# The Feynman–Kleinert variational effective classical potential

We derive a potential $W(x_0)$ whose classical configuration integral gives an upper bound on the quantum free energy. At each **Predict**, work out the next step before reading on.

## 1. Premises

A particle of mass $m$ moves on a line with Hamiltonian $H=p^2/2m+V(x)$. It is in canonical equilibrium at temperature $T$, and $\beta=1/k_BT$. The potential is a polynomial of even degree, at least 2, with a positive leading coefficient, so that $Z=\mathrm{Tr}\,e^{-\beta H}$ and the Gaussian averages of $V$ below are finite. The free energy is $F=-k_BT\ln Z$.

We start from the Feynman–Kac formula, which writes $Z$ as an integral over closed paths in imaginary time $0\le\tau\le\beta\hbar$. Expand each path in a Fourier series:

$$x(\tau)=x_0+\sum_{n=1}^\infty\left(x_ne^{i\omega_n\tau}+x_n^*e^{-i\omega_n\tau}\right),\qquad \omega_n=\frac{2\pi n}{\beta\hbar}.$$

An overbar denotes the average over $\tau$ along one path. Thus $\overline{x}=x_0$ is the path's centroid, and $\overline V$ is the average of $V(x(\tau))$. Orthogonality of the Fourier modes gives the kinetic term $\overline{m\dot x^2/2}=m\sum_n\omega_n^2|x_n|^2$. In these variables the Feynman–Kac formula reads

$$Z=\int\frac{dx_0}{\Lambda}\left\langle e^{-\beta\overline V}\right\rangle_0,\qquad \Lambda=\sqrt{\frac{2\pi\beta\hbar^2}{m}},\tag{1}$$

where $\langle\cdots\rangle_0$ is the average at fixed $x_0$ with the normalised free-particle weight

$$\prod_{n=1}^\infty\frac{\beta m\omega_n^2}{\pi}\,e^{-\beta m\omega_n^2|x_n|^2}\,d(\mathrm{Re}\,x_n)\,d(\mathrm{Im}\,x_n).\tag{2}$$

Define the effective classical potential by

$$e^{-\beta V_{\rm eff}(x_0)}=\left\langle e^{-\beta\overline V}\right\rangle_0 .\tag{3}$$

Equation (1) then has the form of the classical partition function $Z_{\rm cl}=\int dx_0\,e^{-\beta V(x_0)}/\Lambda$, with $V_{\rm eff}$ in place of $V$.

Our tool is Jensen's inequality: for a real quantity $X$ and a positive normalised weight, $\langle e^X\rangle\ge e^{\langle X\rangle}$.

> **Predict.** Apply Jensen's inequality to the average over $\tau$. Does the classical free energy lie above or below $F$?

For each path, $e^{-\beta\overline V}\le\overline{e^{-\beta V}}$. Insert this in (1) and integrate over $x_0$ first, at fixed $\tau$ and fixed $x_n$. The displacement $x(\tau)-x_0$ is then a constant shift of the integration variable and drops out. Hence $Z\le Z_{\rm cl}$, or

$$F_{\rm cl}\le F.\tag{4}$$

## 2. A harmonic trial weight for each centroid

To bound $F$ from the other side, we compare $V$ with a spring attached to the centroid,

$$U(x)=\tfrac12m\Omega^2(x-x_0)^2,\qquad \overline U=m\Omega^2\sum_{n=1}^\infty|x_n|^2 .$$

The average (3) is taken separately at each $x_0$, so the parameter $\Omega^2$ may depend on $x_0$.

> **Predict.** By what factor does the spring change the integral over one mode? Must $\Omega^2$ be positive?

The spring replaces $\omega_n^2$ by $\omega_n^2+\Omega^2$ in the exponent of (2). Since a Gaussian $e^{-A|x_n|^2}$ integrates over the complex plane to $\pi/A$, each mode contributes $\omega_n^2/(\omega_n^2+\Omega^2)$. Put $f=\beta\hbar\Omega/2$, so that $\Omega/\omega_n=f/\pi n$. Euler's product for the hyperbolic sine gives

$$\left\langle e^{-\beta\overline U}\right\rangle_0=\prod_{n=1}^\infty\left(1+\frac{f^2}{\pi^2n^2}\right)^{-1}=\frac{f}{\sinh f}.\tag{5}$$

All the mode integrals converge when the lowest one does, that is, when

$$\Omega^2>-\omega_1^2,\qquad\text{equivalently}\qquad f^2>-\pi^2 .$$

Negative $\Omega^2$ is therefore allowed. In that case write $f=ig$ with $0<g<\pi$; then $\sinh f/f=\sin g/g$ and $f\coth f=g\cot g$, both real.

Let $\langle\cdots\rangle_\Omega$ denote the average with the weight (2) multiplied by $e^{-\beta\overline U}$ and normalised again. This weight is positive throughout the allowed range.

## 3. The upper bound

> **Predict.** Write $\overline V=\overline U+(\overline V-\overline U)$ in (3). Which factor should Jensen's inequality act on?

The factor $e^{-\beta\overline U}$ goes into the weight, and the inequality acts on the remainder:

$$e^{-\beta V_{\rm eff}}=\frac{f}{\sinh f}\left\langle e^{-\beta(\overline V-\overline U)}\right\rangle_\Omega\ge\frac{f}{\sinh f}\,e^{-\beta\langle\overline V-\overline U\rangle_\Omega}.$$

Taking the logarithm and multiplying by $-k_BT$ reverses the inequality:

$$V_{\rm eff}(x_0)\le W(x_0)\equiv\langle\overline V\rangle_\Omega-\langle\overline U\rangle_\Omega+k_BT\ln\frac{\sinh f}{f}.\tag{6}$$

## 4. The two averages

> **Predict.** How is $x(\tau)$ distributed under the trial weight, and does the distribution depend on $\tau$?

The real and imaginary parts of the $x_n$ are independent Gaussian variables, each with zero mean and variance $1/[2\beta m(\omega_n^2+\Omega^2)]$. The displacement

$$x(\tau)-x_0=2\sum_{n=1}^\infty\left(\mathrm{Re}\,x_n\cos\omega_n\tau-\mathrm{Im}\,x_n\sin\omega_n\tau\right)$$

is a linear combination of them and is therefore Gaussian too. Because $\cos^2+\sin^2=1$, its variance is independent of $\tau$:

$$a^2=\frac{2k_BT}{m}\sum_{n=1}^\infty\frac{1}{\omega_n^2+\Omega^2}.\tag{7}$$

The partial-fraction expansion $\sum_{n\ge1}(\pi^2n^2+f^2)^{-1}=(f\coth f-1)/2f^2$ turns this into

$$a^2=\frac{k_BT}{m\Omega^2}\,(f\coth f-1).\tag{8}$$

Every point of the path has the same Gaussian distribution, so $\langle\overline V\rangle_\Omega$ equals the smeared potential

$$V_a(x_0)=\int\frac{dx}{\sqrt{2\pi a^2}}\,e^{-(x-x_0)^2/2a^2}\,V(x).\tag{9}$$

By the same argument $\langle\overline U\rangle_\Omega=m\Omega^2a^2/2$. Equation (6) becomes

$$\boxed{W(x_0)=V_a(x_0)-\tfrac12m\Omega^2a^2+k_BT\ln\frac{\sinh f}{f}}\tag{10}$$

Since $e^{-\beta W}\le e^{-\beta V_{\rm eff}}$ at each $x_0$, integration gives, for any allowed choice of $\Omega^2(x_0)$,

$$\boxed{F\le F_W=-k_BT\ln\int\frac{dx_0}{\Lambda}\,e^{-\beta W(x_0)}}\tag{11}$$

## 5. The best frequency

The bound (11) is lowest when $W$ is minimised at each $x_0$. Put $s=\Omega^2$, and let primes denote derivatives with respect to $x_0$ at fixed $a$.

> **Predict.** In (10), $s$ appears explicitly and also through $a^2$. Which terms of $dW/ds$ cancel?

We need two derivatives. From the product (5) and the sum (7),

$$\frac{d}{ds}\left(k_BT\ln\frac{\sinh f}{f}\right)=k_BT\sum_{n=1}^\infty\frac1{\omega_n^2+s}=\tfrac12ma^2 .$$

Differentiating the Gaussian in (9) with respect to $a^2$ gives half its second derivative with respect to $x_0$, so $\partial V_a/\partial a^2=V_a''/2$. Therefore

$$\frac{dW}{ds}=\tfrac12V_a''\frac{da^2}{ds}-\tfrac12ma^2-\tfrac12ms\frac{da^2}{ds}+\tfrac12ma^2=\tfrac12\left(V_a''-ms\right)\frac{da^2}{ds}.$$

Each term of (7) decreases with $s$, so $da^2/ds<0$, and $W$ is stationary where

$$\boxed{m\Omega^2=V_a''(x_0)}\tag{12}$$

To see that a minimum exists, examine the ends of the allowed range. As $s\to-\omega_1^2$, the variance diverges. The highest power of $a$ in $V_a''$ comes from the leading term of $V$ and has a positive coefficient, so $V_a''-ms>0$ there and $W$ falls with increasing $s$. As $s\to\infty$, the variance vanishes, $V_a''-ms<0$, and $W$ rises.

The minimum thus lies inside the range and satisfies (12). If (12) has several roots, we take the one with the lowest $W$. Equations (8), (9), (10) and (12) define the Feynman–Kleinert, or Giachetti–Tognetti, potential. Under the premises of Section 1, the bound (11) holds at every $T>0$.

## 6. Two limiting cases

> **Predict.** For $V=m\omega^2x^2/2$, how far is $F_W$ from $F$?

Smearing gives $V_a=m\omega^2(x_0^2+a^2)/2$, so (12) yields $\Omega=\omega$. The terms in $a^2$ cancel in (10), leaving

$$W=\tfrac12m\omega^2x_0^2+k_BT\ln\frac{\sinh f}{f}.$$

The integral in (11) is Gaussian:

$$\int\frac{dx_0}{\Lambda}\,e^{-\beta W}=\frac1{\beta\hbar\omega}\,\frac{f}{\sinh f}=\frac1{2\sinh f}=\sum_{n=0}^\infty e^{-\beta\hbar\omega(n+1/2)} .$$

The last sum is the quantum partition function of the oscillator, so $F_W=F$. Shifting the origins of position and energy extends this equality to any confining quadratic potential.

> **Predict.** Does the smearing disappear as $f\to0$?

Insert $f\coth f=1+f^2/3-f^4/45+\cdots$ and $\ln(\sinh f/f)=f^2/6-f^4/180+\cdots$ in (8) and (10). Using $m\Omega^2a^2=k_BT(f\coth f-1)$, we find

$$a^2=a_0^2\left(1-\frac{f^2}{15}+\cdots\right),\qquad a_0^2=\frac{\beta\hbar^2}{12m},$$

$$W=V_a+k_BT\left(\frac{f^4}{180}+\cdots\right).$$

The width tends to $a_0$, and $W$ tends to the Feynman–Hibbs potential

$$V_{a_0}=V+\frac{\beta\hbar^2}{24m}V''+O(\hbar^4),$$

which in turn becomes $V$ as $\hbar\to0$.

Let $F_{\rm FH}$ be the free energy obtained from (11) with $V_{a_0}$ in place of $W$. The choice $\Omega=0$ is one of the allowed trials, so it cannot give a lower value than the optimum. Together with (4) and (11), this gives

$$F_{\rm cl}\le F\le F_W\le F_{\rm FH}.\tag{13}$$

## 7. Illustration: a proton in a double well

Consider a proton between two oxygen atoms in a model gate oxide. It moves along the line joining them, with the surroundings held fixed, in the assumed potential

$$V(x)=V_0\left(\frac{x^2}{d^2}-1\right)^2 .$$

We assume a barrier $V_0$ of 150 meV and a distance $d$ of 0.03 nm from the midpoint to either minimum, and take $T$ = 300 K. All the numbers below belong to this model. The thermal energy is 25.9 meV, and the Feynman–Hibbs width $a_0$ is 0.0116 nm.

Put $y=x_0/d$ and $u=a^2/d^2$. The second and fourth moments of the Gaussian, $a^2$ and $3a^4$, give

$$V_a=V_0\left[(y^2-1)^2+u(6y^2-2)+3u^2\right].$$

Equations (12) and (8) become

$$f^2=K(3y^2+3u-1),\qquad u=\frac{3a_0^2}{d^2}\,\frac{f\coth f-1}{f^2},\tag{14}$$

where $K=\beta^2\hbar^2V_0/md^2$ equals 10.3. Since $u$ decreases as $f^2$ grows, (14) has one solution for each $y$.

> **Predict.** Could the unsmeared curvature $V''(0)$ serve as $m\Omega^2$ at the top of the barrier?

It would give $f^2=-K$, which is below $-\pi^2$, so the integral over the lowest mode would diverge. Solving (14) at $y=0$ instead gives $f^2$ = −3.85, inside the allowed range.

Next we locate the minima of $W$. Because $W$ is stationary in $\Omega^2$, the variation of $\Omega^2$ with $y$ does not contribute to its slope:

$$\frac{dW}{dy}=4V_0\,y\,(y^2+3u-1).$$

By (14), the bracket equals $\tfrac13(f^2/K-2)+2u$, which is convex in $f^2$ by (7). It is negative at $y=0$ and grows without limit, and $f^2$ increases with $|y|$. The bracket therefore changes sign once on each side, so $W$ has a maximum at the midpoint and two minima at $y^2=1-3u$.

| Point | $x_0$ (nm) | $f^2$ | $a$ (nm) | $V$ (meV) | $W$ (meV) |
|---|---|---|---|---|---|
| Midpoint | 0 | −3.85 | 0.0137 | 150 | 110.8 |
| Minima of $W$ | ±0.0259 | 15.4 | 0.00873 | 9.7 | 54.7 |

The minima of $W$ lie closer together than those of $V$. The barrier in $W$ is 56.1 meV, lower than $V_0$.

Solving (14) at each centroid and inserting the result in (10) gives the whole curve $W(x_0)$, plotted with $V$ and $V_{a_0}$ for $V_0$ = 150 meV, $d$ = 0.03 nm and $T$ = 300 K. Both $W$ and $V_{a_0}$ lie below $V$ at the barrier and above it in the wells, but the fixed width $a_0$ raises the wells further. The optimised $W$ never exceeds $V_{a_0}$ and touches it only at $x_0$ = ±0.0129 nm, where the best choice is $\Omega=0$.

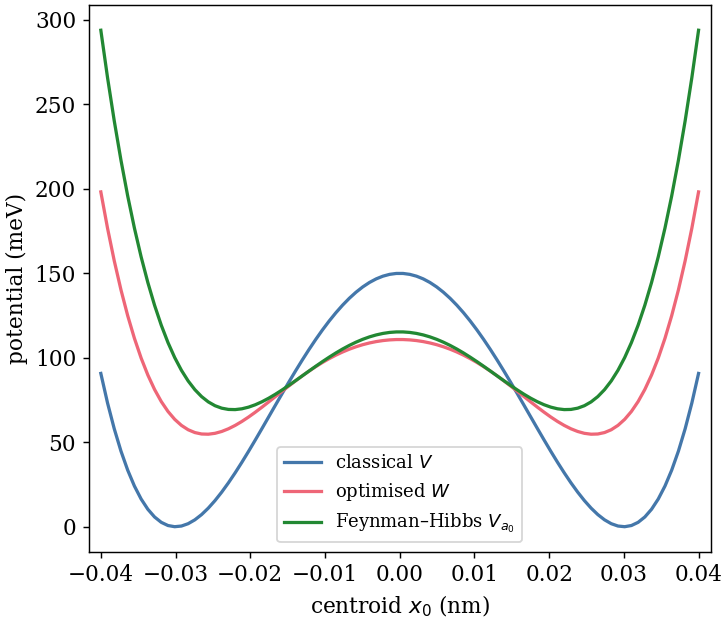

> **Predict.** Order the four free energies before reading the next table.

For $F_W$, we solve (14) for $y^2$ as a function of $f^2$ and evaluate (11) by quadrature along this curve. The values of $F_{\rm cl}$ and $F_{\rm FH}$ follow by quadrature with $V$ and $V_{a_0}$. For $F$, we diagonalise $H$ numerically on a grid and sum the Boltzmann factors of its levels, converged to the digits shown.

| Quantity | Obtained from | Value (meV) |
|---|---|---|
| $F_{\rm cl}$ | $V$ | 38.1 |
| $F$ | Levels of $H$ | 83.0 |
| $F_W$ | Optimised $W$ | 84.1 |
| $F_{\rm FH}$ | $V_{a_0}$ | 97.7 |

The order is that of (13). For this model proton, the classical free energy lies 44.9 meV below $F$, and the Feynman–Hibbs bound lies 14.7 meV above it. Optimising the frequency at each centroid reduces the excess over $F$ to 1.1 meV.